Phonon bottleneck of the direct process in an erbium-doped wafer

Problem

A model semiconductor wafer without free carriers is doped with Er³⁺ ions. Each ion is treated as a two-level system, called a spin, whose levels are split in a magnetic field B by ħω = gμ_B B. An excited spin relaxes by the direct process: it emits one phonon, a quantum of lattice vibration, of energy ħω. That phonon can leave the wafer, or it can be absorbed by another spin. Reabsorption returns the energy to the spins and delays their recovery. This delay is the phonon bottleneck.

The conditions are:

• magnetic field B = 3 T
• bath temperature T = 0.8 K
• wafer thickness d = 0.5 mm
• spin density N = 10¹⁸ cm⁻³

The following parameters are assumed, so all results belong to the model and not to a particular material:

• effective g factor g = 2
• sound speed v = 5000 m/s
• full width of the spin resonance line Δf = 100 MHz, with Δω = 2πΔf
• spontaneous phonon emission rate of one excited spin at this field, A = 500 s⁻¹
• probability that a phonon striking a wafer face passes into the bath, η = 0.01

The constants are μ_B = 9.274 × 10⁻²⁴ J/T, k_B = 1.381 × 10⁻²³ J/K and ħ = 1.055 × 10⁻³⁴ J·s.

The model rests on four premises:

1. The line is rectangular, with Δω ≪ ω. All spins share the same level populations, and all phonon modes within the line, the resonant modes, share one mean occupation number p.
2. There are three acoustic branches, each with frequency equal to v times the wave number. The resonant phonons are uniform in space and isotropic in direction.
3. Spins and phonons exchange energy incoherently, so rate equations apply. The spins have no relaxation channel besides the direct process.
4. Resonant phonons exchange with the bath through the two wafer faces and have no other loss apart from absorption by spins. The bath stays at T, and the wafer edges are left out.

A short pulse moves a fraction f = 0.01 of all spins from the lower to the upper level and leaves the phonons unchanged.

(a) Find the density of resonant modes and the phonon escape time.
(b) Derive the time constants of the recovery after the pulse.
(c) Evaluate them, and find how hot the resonant phonons become.
(d) Find how the recovery depends on doping, thickness and temperature.

Solution

(a) Resonant modes and escape time

The level splitting is

ħω = gμ_B B = 5.56 × 10⁻²³ J,

so ω = 5.28 × 10¹¹ s⁻¹ and ω/2π = 84.0 GHz. Temperature enters through the ratio

x = ħω/(k_B T) = (4.03 K)/(0.8 K) = 5.04.

Per unit volume of crystal, each branch has one mode in each volume (2π)³ of wave-vector space. The modes with frequency below ω fill a sphere of radius ω/v. For three branches their density is

3 × (4π/3)(ω/v)³/(2π)³ = ω³/(2π²v³).

The derivative with respect to ω, multiplied by the line width, is the density of resonant modes:

M = 3ω²Δω/(2π²v³).   (1)

With the data,

M = 3 × (5.28 × 10¹¹ s⁻¹)² × (6.28 × 10⁸ s⁻¹)/[2π² × (5000 m/s)³]
= 2.13 × 10²⁰ m⁻³ = 2.13 × 10¹⁴ cm⁻³.

There are N/M = 4700 spins for each mode that can take up their energy.

Let w be the number of resonant phonons per unit volume in excess of equilibrium. In an isotropic distribution, a fraction (1/2) sin θ dθ travels at angles between θ and θ + dθ to the normal of a face, with normal velocity v cos θ. Integrating over θ from 0 to π/2 gives a flux wv/4 onto that face. A fraction η of this flux escapes, and there are two faces. A unit area of wafer therefore holds wd excess phonons and loses ηwv/2 of them per unit time. The ratio is the escape time:

τ_ph = 2d/(ηv).   (2)

Here

τ_ph = 2 × (5.00 × 10⁻⁴ m)/(0.01 × 5000 m/s) = 0.0200 ms.

(b) Rate equations and time constants

Let N₁ and N₂ be the densities of spins in the lower and upper levels, with N₁ + N₂ = N. By the Einstein relations, an upper-level spin emits at the rate A(p + 1), and a lower-level spin absorbs at the rate Ap. The net number of phonons emitted per unit volume and time is

G = A[(p + 1)N₂ − pN₁].

Each net emission removes one excited spin and adds one phonon to the resonant modes, whose phonon density is Mp. Hence

dN₂/dt = −G,
M dp/dt = G − M(p − p₀)/τ_ph.   (3)

In equilibrium the phonons have the Bose occupation p₀ = 1/(eˣ − 1), and the upper level has the Boltzmann population N₂ = N/(eˣ + 1). These values give G = 0. They also give

2p₀ + 1 = coth(x/2),
n₀ = N tanh(x/2),

where n₀ is the equilibrium value of the population difference N₁ − N₂.

Write u for the excess of N₂ over its equilibrium value, and w = M(p − p₀) as before. Then N₁ − N₂ = n₀ − 2u, and substitution in G gives

G = A[(2p₀ + 1)u − (n₀ − 2u)w/M].

Define a time T₁ and a pure number b by

1/T₁ = A coth(x/2),   (4)

b = An₀T₁/M = (N/M) tanh²(x/2).   (5)

The net emission becomes

G = [u − b(1 − 2u/n₀)w]/T₁.

For a weak pulse, meaning 2u ≪ n₀, we replace the factor 1 − 2u/n₀ by 1. Equations (3) are then linear:

du/dt = −(u − bw)/T₁,
dw/dt = (u − bw)/T₁ − w/τ_ph.   (6)

If the phonons were held in equilibrium, with w = 0, the spins would recover as exp(−t/T₁). Thus T₁ is the intrinsic spin-lattice relaxation time. The term bw/T₁ describes reabsorption: an excess phonon is taken up by the spins at the rate b/T₁.

The number b is a ratio of heat capacities. The spin energy per unit volume is ħωN/(eˣ + 1), and that of the resonant phonons is ħωM/(eˣ − 1). Their derivatives with respect to T are

C_spin = Nk_B (x/2)²/cosh²(x/2),
C_ph = Mk_B (x/2)²/sinh²(x/2),

so that C_spin/C_ph = (N/M) tanh²(x/2) = b. Small temperature rises of the two systems obey ħωu = C_spin δT_spin and ħωw = C_ph δT_ph. The combination u − bw in (6) is therefore proportional to δT_spin − δT_ph, and the net exchange stops when the two temperatures agree.

To solve (6), let both u and w vary as exp(−t/τ). A nonzero solution requires

(1/T₁ − 1/τ)(b/T₁ + 1/τ_ph − 1/τ) − b/T₁² = 0.

Expanding and multiplying by T₁τ_ph τ² gives

τ² − Sτ + T₁τ_ph = 0, with S = T₁ + (1 + b)τ_ph.   (7)

The two roots are a slow and a fast time constant:

τ_s = [S + √(S² − 4T₁τ_ph)]/2,
τ_f = T₁τ_ph/τ_s.   (8)

Their sum is S. The quadratic in (7) takes the value −bτ_ph² at τ = τ_ph. Because this is negative, both roots are real and τ_ph lies between them. From 0 < τ_f < τ_ph and τ_s = S − τ_f it follows that

T₁ + bτ_ph < τ_s < T₁ + (1 + b)τ_ph.   (9)

The recovery time can therefore be written

τ_s ≈ T₁ + (1 + b)τ_ph.   (10)

The relative error of (10) is τ_f/τ_s. It is smaller than 1/b, since τ_f < τ_ph and τ_s > bτ_ph.

The right side of (10) also has a meaning for any b. Adding the two equations (6) gives d(u + w)/dt = −w/τ_ph: excitation leaves the wafer while it is in the form of phonons. Integrating this sum, and then the first equation of (6), from zero to infinite time gives

∫w dt = τ_ph[u(0) + w(0)],
∫u dt = T₁u(0) + b∫w dt.

If spins and phonons start at a common temperature, then w(0) = u(0)/b, and the mean recovery time ∫u dt/u(0) equals T₁ + (1 + b)τ_ph. At a common temperature the phonons hold a share 1/(1 + b) of the excess energy, which accounts for the factor 1 + b on the escape time.

(c) Numerical results

With tanh(x/2) = 0.9871, equations (4) and (5) give

T₁ = 0.9871/(500 s⁻¹) = 1.97 ms,

b = (10¹⁸ cm⁻³/2.13 × 10¹⁴ cm⁻³) × (0.9871)² = 4580.

The pulse creates u(0) = fN = 1.00 × 10¹⁶ cm⁻³. The factor 1 − 2u/n₀ that was replaced by 1 is thus 0.980 at the start. Equation (10) gives

τ_s ≈ 1.97 ms + 91.6 ms = 93.6 ms.

From (8), the fast time constant is τ_f = 422 ns, so the relative error of (10) is 4.5 × 10⁻⁶. The spins recover 47.4 times more slowly than they would with the phonons held in equilibrium.

The strength of the bottleneck is measured by the ratio of a phonon's reabsorption rate b/T₁ to its escape rate 1/τ_ph:

σ = bτ_ph/T₁ = 46.4.   (11)

A phonon travels a mean path vT₁/b = 2.15 mm before absorption. This is longer than the wafer is thick, so the trapping comes from repeated reflection at the faces.

The weights of the two time constants follow from the initial conditions. Write

u(t) = u(0)[(1 − a) exp(−t/τ_s) + a exp(−t/τ_f)].

Since w(0) = 0, the initial slope in (6) is −u(0)/T₁. This requires (1 − a)/τ_s + a/τ_f = 1/T₁, or

a = τ_f(τ_s − T₁)/[T₁(τ_s − τ_f)] = 2.09 × 10⁻⁴.

All but this fraction of the spin excitation decays with τ_s. The first equation of (6) gives bw = u + T₁ du/dt, and therefore

w(t) = W[exp(−t/τ_s) − exp(−t/τ_f)],

W = u(0)(1 − a)(1 − T₁/τ_s)/b = 2.14 × 10¹² cm⁻³.

The resonant modes fill on the time scale τ_f and then empty together with the spins. For τ_f ≪ t ≪ τ_s their occupation is p = p₀ + W/M = 0.017, compared with p₀ = 0.0065 in equilibrium. Inverting the Bose formula gives their temperature:

T_ph = ħω/[k_B ln(1 + 1/p)] = 0.98 K,

while the bath remains at 0.8 K.

(d) Dependence on doping, thickness and temperature

Dividing (9) by bτ_ph shows that τ_s/(bτ_ph) lies between 1 + 1/σ and 1 + 1/σ + 1/b. When both b ≫ 1 and σ ≫ 1, the recovery rate therefore approaches 1/(bτ_ph). Inserting (1), (2) and (5) gives the rate in a strong bottleneck:

1/τ_s ≈ [3ηω²Δω/(4π²v²Nd)] coth²(ħω/2k_B T).   (12)

For the present data, (12) gives 10.9 s⁻¹, against 10.7 s⁻¹ from (8).

The emission rate A has dropped out of (12). The rate is inversely proportional to the doping N and to the thickness d, so it depends on them through the number of spins per unit wafer area, Nd = 5.00 × 10¹⁶ cm⁻².

Temperature enters (12) as coth²(x/2), whereas the intrinsic rate (4) contains the first power of coth(x/2). With the other parameters fixed, the slope of (12) on a log-log plot of rate against temperature is

d ln(1/τ_s)/d ln T = 2x/sinh x.   (13)

For x ≪ 1 this slope tends to 2. In that limit coth(x/2) ≈ 2k_B T/ħω, and, provided b and σ remain large, (12) becomes

1/τ_s ≈ 3ηΔω(k_B T)²/(π²v²ħ²Nd).

This T² law requires T ≫ ħω/k_B = 4.03 K, which the wafer at 0.8 K does not meet. Here the slope (13) is 0.13. On further cooling, coth²(x/2) tends to 1, and (12) levels off at 10.6 s⁻¹.

The table changes one quantity at a time, with τ_s calculated from (8).

Case | T₁ (ms) | b | τ_ph (ms) | σ | τ_s (ms)
As stated | 1.97 | 4580 | 0.0200 | 46.4 | 93.6
N halved | 1.97 | 2290 | 0.0200 | 23.2 | 47.8
d halved | 1.97 | 4580 | 0.0100 | 23.2 | 47.8
A doubled | 0.987 | 4580 | 0.0200 | 92.8 | 92.6
T halved | 2.00 | 4700 | 0.0200 | 47.0 | 96.0
N = 10¹⁶ cm⁻³ | 1.97 | 45.8 | 0.0200 | 0.464 | 2.90

Halving the doping or the thickness nearly halves the recovery time. Doubling the spin-phonon emission rate shortens it by 1.1 %. Halving the temperature lengthens it by 2.6 %, where a T² law would give a factor of 4.

The last row shows that a large b is not sufficient for a strong bottleneck. There b is 45.8, but σ is below 1, and T₁ makes up more than half of the recovery time.

Since σ is proportional to N, the boundary σ = 1 lies at the doping

N* = N/σ = 2.15 × 10¹⁶ cm⁻³.

At this doping a resonant phonon is as likely to be reabsorbed as to escape, and (9) places the recovery time between 2T₁ and 2T₁ + τ_ph, that is, between 3.95 ms and 3.97 ms.

The doping N is varied in the plot, which shows τ_s from (8) on logarithmic axes at B = 3 T, T = 0.8 K and d = 0.5 mm, with the assumed parameters unchanged. Well below N*, the recovery time stays near the intrinsic value T₁ = 1.97 ms. Well above N*, it approaches the strong-bottleneck result bτ_ph of (12), which grows in proportion to N and crosses T₁ at N*.

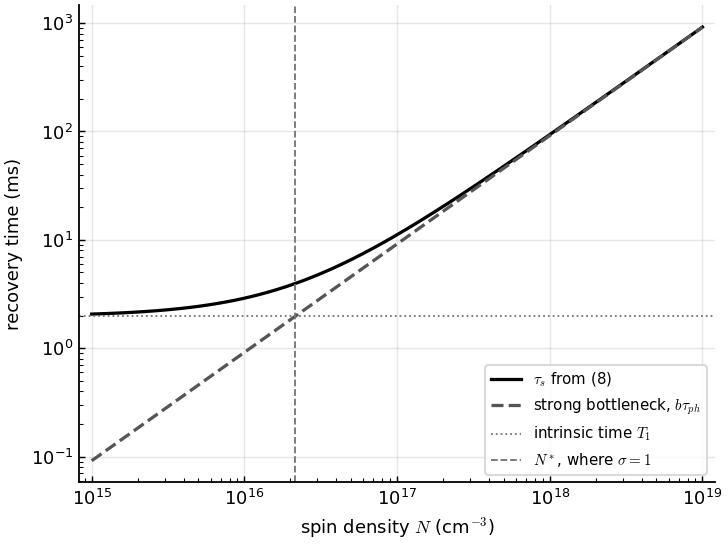

